SINGLE SITE WITH LINEAR AND QUADRATIC COUPLING TO ONE MODE

1. Statement

One vibrational mode of angular frequency ω > 0 couples to the occupation n of one electronic level:

H = ħω a†a + n [ g (a + a†) + g₂ (a + a†)² ], with [a, a†] = 1.

Conventions. The couplings g and g₂ are real energies. The square (a + a†)² is not normal ordered. The zero-point energy of the uncoupled mode is left out, so the lowest state for n = 0 has energy 0. A purely electronic term ε n is left out too; it would add ε to every energy given for n = 1. The occupation n commutes with H, so each value of n can be treated separately. Everything below refers to n = 1 unless stated otherwise.

Result. For g₂ > −ħω/4 the spectrum is a ladder with equal steps,

E_m = E₀ + m ħω', m = 0, 1, 2, …,

ω' = ω √(1 + 4g₂/(ħω)),

E₀ = ħ(ω' − ω)/2 − g²/(ħω + 4g₂).

For g = 0, the squared overlap of the lowest state |0'⟩ with the vacuum |0⟩ of a is

|⟨0|0'⟩|² = 2√(ωω')/(ω + ω').

For g₂ < −ħω/4 the energy has no lower bound, and no ground state exists.

Abbreviations used below: Ω = ħω and r = ω'/ω. Hence Ω + 4g₂ = Ωr² and g₂ = Ω(r² − 1)/4.

2. Meaning for the ionisation of a diatomic molecule

Consider a model of the step N₂ → N₂⁺ in a process plasma. Let n count the electrons removed from one molecular orbital: n = 0 is the neutral molecule and n = 1 the ion. The model keeps the stretching mode, takes a harmonic potential in both charge states and gives both the same reduced mass μ. With x the change of bond length from the neutral equilibrium,

x = √(ħ/(2μω)) (a + a†).

The neutral force constant is k = μω². The term g₂(a + a†)² equals (2μω g₂/ħ) x², so the ion has the force constant

k' = k + 4μω g₂/ħ = k (1 + 4g₂/(ħω)).

Since ω' = √(k'/μ), this is the frequency change of the result. A negative g₂ softens the bond and a positive g₂ stiffens it. Conversely, the two frequencies fix the quadratic coupling:

g₂ = ħω [(ω'/ω)² − 1]/4.

The linear coupling moves the equilibrium bond length and leaves the frequency unchanged.

Numerical example. The assumed parameters are ħω = 300 meV, g = 100 meV and g₂ = −10 meV. The results belong to this model and are not data for N₂ or N₂⁺.

Frequency ratio ω'/ω: 0.9309
Ion quantum ħω': 279.3 meV
Zero-point change ħ(ω' − ω)/2: −10.4 meV
Displacement energy −g²/(ħω + 4g₂): −38.5 meV
Lowest energy E₀: −48.8 meV
Squared vacuum overlap for the same g₂ and g = 0: 0.99936

Without the quadratic term the displacement would lower the energy by g²/(ħω) = 33.3 meV. With it, the lowering is 38.5 meV, because the same force acts against a softer spring.

Weak coupling. Expansion of E₀ through second order in g and g₂ gives

E₀ = g₂ − g²/Ω − g₂²/Ω + terms of third order.

Perturbation theory gives the same terms. The first-order energy is g₂⟨0|(a + a†)²|0⟩ = g₂. In second order, the state |1⟩ is reached with matrix element g at energy Ω, and |2⟩ with matrix element √2 g₂ at twice that energy. Their contributions are −g²/Ω and −g₂²/Ω.

The second-order expansion lies above the exact E₀ when the bond softens and below it when the bond stiffens, as the plot of both against g₂ shows for fixed ħω = 300 meV and g = 100 meV. The two agree at g₂ = 0, and the gap grows much faster on the softening side.

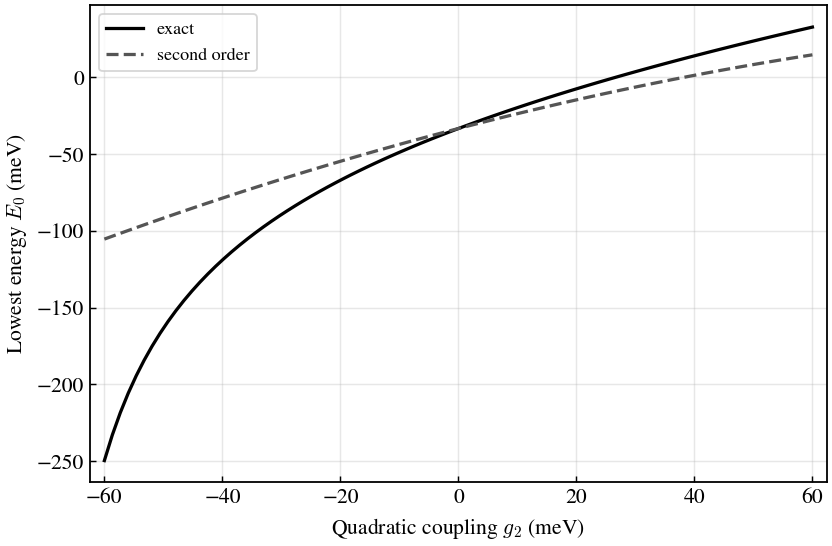

3. Derivation A: shift and squeeze of the ladder operators

This route uses the commutator and transforms a and a† until H is a number operator plus a constant. Take g₂ > −Ω/4 first.

Step A1, shift. Put a = c + s with a real number s. Then [c, c†] = 1 and

H = Ω c†c + g₂(c + c†)² + (Ωs + g + 4g₂s)(c + c†) + Ωs² + 2gs + 4g₂s².

The linear term vanishes for

s = −g/(Ω + 4g₂).

The constant becomes (Ω + 4g₂)s² + 2gs = −g²/(Ω + 4g₂). What remains is

H = (Ω + 2g₂) c†c + g₂(c² + c†²) + g₂ − g²/(Ω + 4g₂).

Step A2, squeeze. Introduce a real θ and

c = b cosh θ − b† sinh θ, with inverse b = c cosh θ + c† sinh θ.

Because cosh²θ − sinh²θ = 1, the new operators obey [b, b†] = 1. Multiplying out,

c†c = cosh 2θ b†b + sinh²θ − ½ sinh 2θ (b² + b†²),

c² + c†² = cosh 2θ (b² + b†²) − 2 sinh 2θ (b†b + ½).

The coefficient of b² + b†² in H is g₂ cosh 2θ − ½(Ω + 2g₂) sinh 2θ. It vanishes for

tanh 2θ = 2g₂/(Ω + 2g₂).

A real θ exists, since Ω + 2g₂ > 0 and (Ω + 2g₂)² − 4g₂² = Ω(Ω + 4g₂) > 0. From e^{4θ} = (1 + tanh 2θ)/(1 − tanh 2θ) follows

e^{4θ} = (Ω + 4g₂)/Ω = r², so e^{2θ} = r.

Step A3, energies. The coefficient of b†b is

(Ω + 2g₂) cosh 2θ − 2g₂ sinh 2θ.

Insert Ω + 2g₂ = Ω(r² + 1)/2, 2g₂ = Ω(r² − 1)/2, cosh 2θ = (r² + 1)/(2r) and sinh 2θ = (r² − 1)/(2r). The coefficient is then

Ω[(r² + 1)² − (r² − 1)²]/(4r) = Ωr = ħω'.

The constant produced by the squeeze, together with the g₂ left from step A1, is

(Ω + 2g₂) sinh²θ − g₂ sinh 2θ + g₂.

With sinh²θ = (cosh 2θ − 1)/2 this equals ½Ωr − ½(Ω + 2g₂) + g₂ = ħ(ω' − ω)/2. Therefore

H = ħω' b†b + ħ(ω' − ω)/2 − g²/(ħω + 4g₂).

To fix the eigenvalues of b†b, write the transformation as a unitary one. With D = exp[s(a† − a)] one has D a D† = a − s = c. With T = exp[θ(c² − c†²)/2], the commutators [(c² − c†²)/2, c] = c† and [(c² − c†²)/2, c†] = c give T c T† = c cosh θ + c† sinh θ = b. Hence b = U a U† with U = TD. The operator b†b = U a†a U† has the same eigenvalues 0, 1, 2, … as a†a, each once. This proves the ladder and the value of E₀.

Step A4, overlap. For g = 0 the shift vanishes and c = a. The lowest state obeys b|0'⟩ = 0, that is

(a cosh θ + a† sinh θ)|0'⟩ = 0.

Write |0'⟩ = Σ C_j |j⟩. The component along |0⟩ gives C₁ = 0, and the component along |j⟩ gives

√(j+1) C_{j+1} = −tanh θ √j C_{j−1}.

All odd coefficients vanish, and the even ones satisfy

|C_{2k}|² = |C₀|² (2k)!/(4^k k!²) tanh^{2k}θ.

The binomial series Σ (2k)!/(4^k k!²) t^{2k} = (1 − t²)^{−1/2}, valid for |t| < 1, turns the normalisation into |C₀|² cosh θ = 1. With e^{θ} = √r,

|⟨0|0'⟩|² = 1/cosh θ = 2√r/(1 + r) = 2√(ωω')/(ω + ω').

Step A5, instability. For any real θ let |θ⟩ be the normalised state annihilated by a cosh θ + a† sinh θ. The formulas of step A2, applied to a, give ⟨a + a†⟩ = 0, ⟨a†a⟩ = sinh²θ and ⟨(a + a†)²⟩ = e^{−2θ}. Thus

⟨θ|H|θ⟩ = (Ω/4 + g₂) e^{−2θ} + (Ω/4) e^{2θ} − Ω/2.

If g₂ < −Ω/4, this tends to −∞ as θ → −∞. The energy has no lower bound.

4. Derivation B: the wave equation

This route represents the states by functions of one coordinate and solves a differential equation. No transformation of ladder operators enters.

Step B1, equation. Let X be a real dimensionless coordinate and set

a = X/2 + d/dX, a† = X/2 − d/dX.

These satisfy [a, a†] = 1 and a + a† = X. Since a†a = −d²/dX² + X²/4 − 1/2, the stationary states obey

−Ω ψ'' + [ (Ω/4 + g₂) X² + gX − Ω/2 ] ψ = E ψ,

where primes on ψ denote derivatives with respect to X.

Step B2, shifted parabola. For g₂ > −Ω/4 the coefficient of X² is Ωr²/4 > 0. Completing the square gives

(Ωr²/4) X² + gX = (Ωr²/4)(X − X₀)² − g²/(Ωr²), X₀ = −2(g/Ω)/r².

The minimum lies at X₀, and its depth is g²/(Ω + 4g₂). In the numerical model X₀ = −0.769.

Step B3, scaling. Let y = √(r/2) (X − X₀). Then d²/dX² = (r/2) d²/dy² and (X − X₀)² = 2y²/r. The equation becomes

(Ωr/2)(−d²ψ/dy² + y²ψ) = [ E + Ω/2 + g²/(Ω + 4g₂) ] ψ.

Insert ψ = h(y) exp(−y²/2). The operator −d²/dy² + y² then acts on h as −h'' + 2(y h') + h, with primes on h denoting derivatives with respect to y. The Hermite polynomial H_m satisfies H_m'' = 2(y H_m' − m H_m), so h = H_m has the eigenvalue 2(m + ½). The functions H_m(y) exp(−y²/2) form a complete orthogonal set in the square-integrable functions, so these are all the eigenvalues. Hence

E_m = Ωr(m + ½) − Ω/2 − g²/(Ω + 4g₂).

With Ωr = ħω', this is the stated ladder, and m = 0 gives the stated E₀.

Step B4, overlap. The vacuum of a solves (X/2 + d/dX)ψ = 0. Its normalised form is

φ₀(X) = (2π)^{−1/4} exp(−X²/4).

For g = 0 the lowest state of step B3 is

φ₀'(X) = (r/2π)^{1/4} exp(−rX²/4),

where the prime on φ₀ is a label. The Gaussian integral gives

∫ φ₀ φ₀' dX = r^{1/4} (2π)^{−1/2} √(4π/(1 + r)) = r^{1/4} √(2/(1 + r)).

Its square is 2√r/(1 + r) = 2√(ωω')/(ω + ω').

Step B5, instability. Centre the vacuum function at a distance L, so that ψ_L(X) = φ₀(X − L). Then ⟨−d²/dX²⟩ = 1/4, ⟨X⟩ = L and ⟨X²⟩ = L² + 1, which gives

⟨H⟩ = (Ω/4 + g₂) L² + gL + g₂.

For g₂ < −Ω/4 this tends to −∞ as |L| grows, so no ground state exists.

The boundary g₂ = −Ω/4 follows from the same equation. If g ≠ 0, the term gL drives ⟨H⟩ to −∞ for one sign of L. If g = 0, the equation is that of free motion, −Ωψ'' = (E + Ω/2)ψ, which has no square-integrable eigenfunction. A normalisable ground state therefore requires g₂ > −Ω/4.

5. What each route assumes

Both routes assume one mode, a fixed occupation n = 1, real couplings, ω > 0 and a coupling that ends with the quadratic term. Neither assumes that g or g₂ is small. The ladder and the overlap need g₂ > −ħω/4.

Derivation A assumes the commutator [a, a†] = 1, a normalised vacuum of a and the number states built on it. It also uses that the exponentials D and T of anti-Hermitian operators are unitary; this carries the spectrum of a†a over to b†b. It needs no coordinate, wave function or differential equation. The overlap rests on a recursion and the binomial series.

Derivation B assumes that a and a† act on square-integrable functions of X as written in step B1. It uses the Hermite equation and the completeness of the Hermite functions; completeness ensures that no level is missed. It needs neither a squeeze operator nor a number-state expansion. The overlap rests on a Gaussian integral.

The molecular reading in section 2 adds the premises of a harmonic bond in both charge states and an unchanged reduced mass. These give the coordinate X its meaning as a bond length and play no part in either proof.